An ion beam that digs through silicon and counts dopant atoms records a blurred depth profile. Richardson-Lucy deconvolution sharpens it step by step, but amplifies the counting noise too. Let $|H|$ be the fraction of a dopant ripple's amplitude that survives the blur; it is small for short periods. After $k$ steps, noise of that period has been multiplied by a gain $|G_k|$. The figure shows this gain for a model response and a flat profile, with dots in (c) from simulated measurements of a buried boron layer.

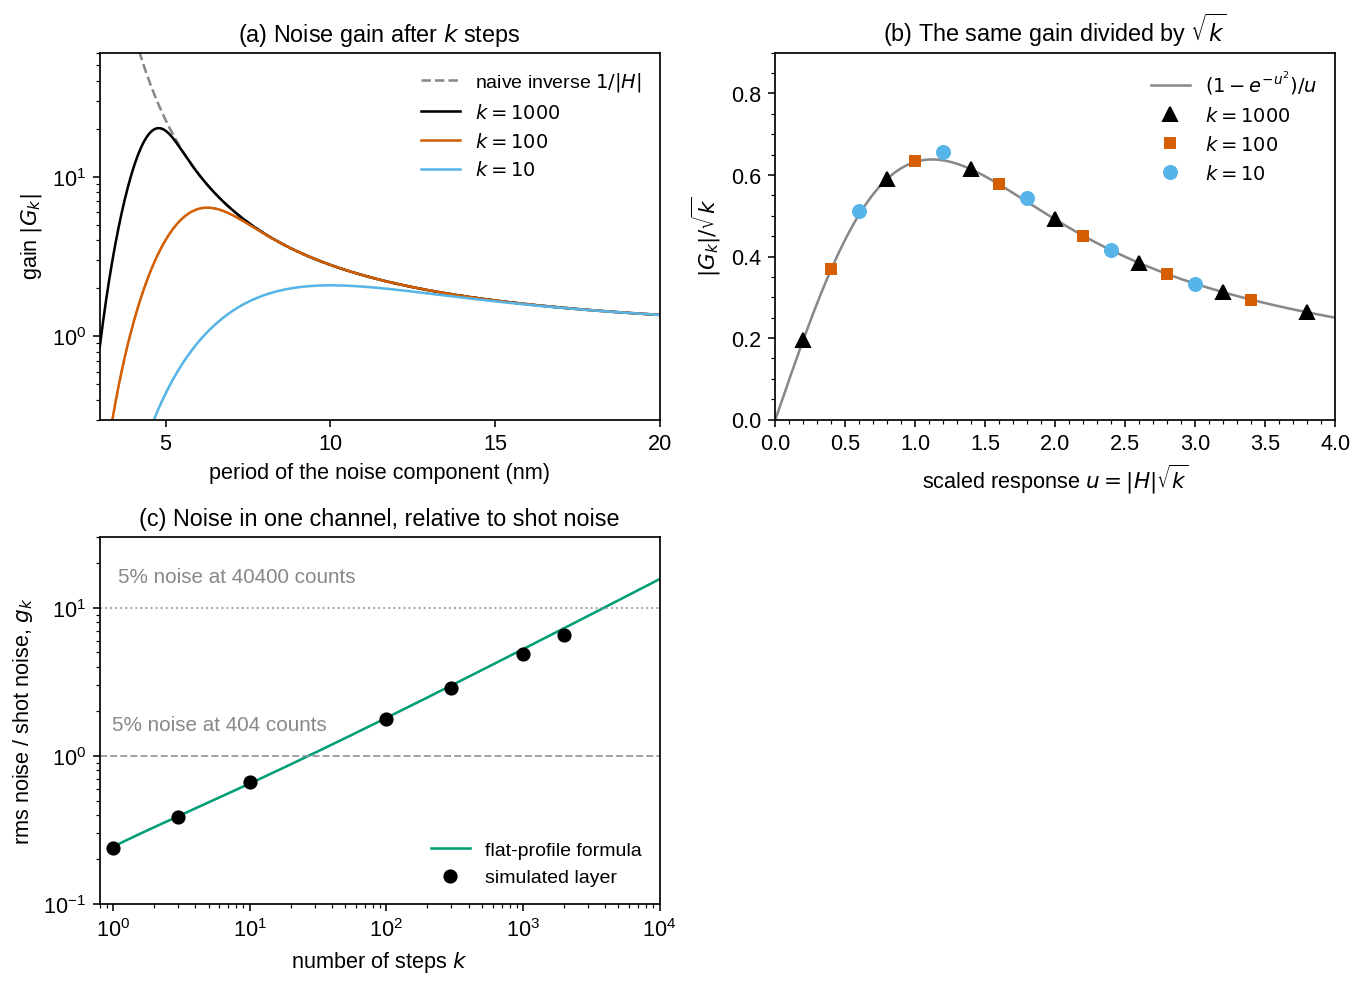

Each solid curve in (a) has a summit, because two limits meet there. Counting noise arises after the blur, but deconvolution treats it as dopant ripples that the blur has weakened, and enlarges it to match. Where $|H|$ is large, this restoration is complete and the gain is $1/|H|$. Where $|H|$ is small, it has barely begun and the gain is only about $k|H|$. The two expressions are equal when $|H|=1/\sqrt{k}$, and both are then $\sqrt{k}$. The true summit is somewhat lower: read its height in (b), multiply by $\sqrt{100}$, and you have the top of the orange curve in (a).

A single depth channel contains ripples of all periods. Its noise, in units of the shot noise, is $g_k$ in (c). At a level of $c$ counts the relative noise is $g_k/\sqrt{c}$, so a hundredfold increase in counts permits a tenfold larger $g_k$. If $g_k$ grew exactly as $\sqrt{k}$, that would buy 100 times as many steps. Compare the two places where the green line crosses the horizontal lines: their ratio is nearer 150. The growth is slightly slower than $\sqrt{k}$ because the band of strongly amplified spatial frequencies narrows as it moves to shorter periods.

**Try it.** Your layer peaks at 4040 counts, and you tolerate 5% noise there. The limit is $g_k=0.05\sqrt{4040}\approx3.2$. First predict the permitted $k$ by applying the $\sqrt{k}$ law to the lower crossing, then read it from the green line. Which answer is larger, and why? Since the layer is not flat, treat either as an estimate.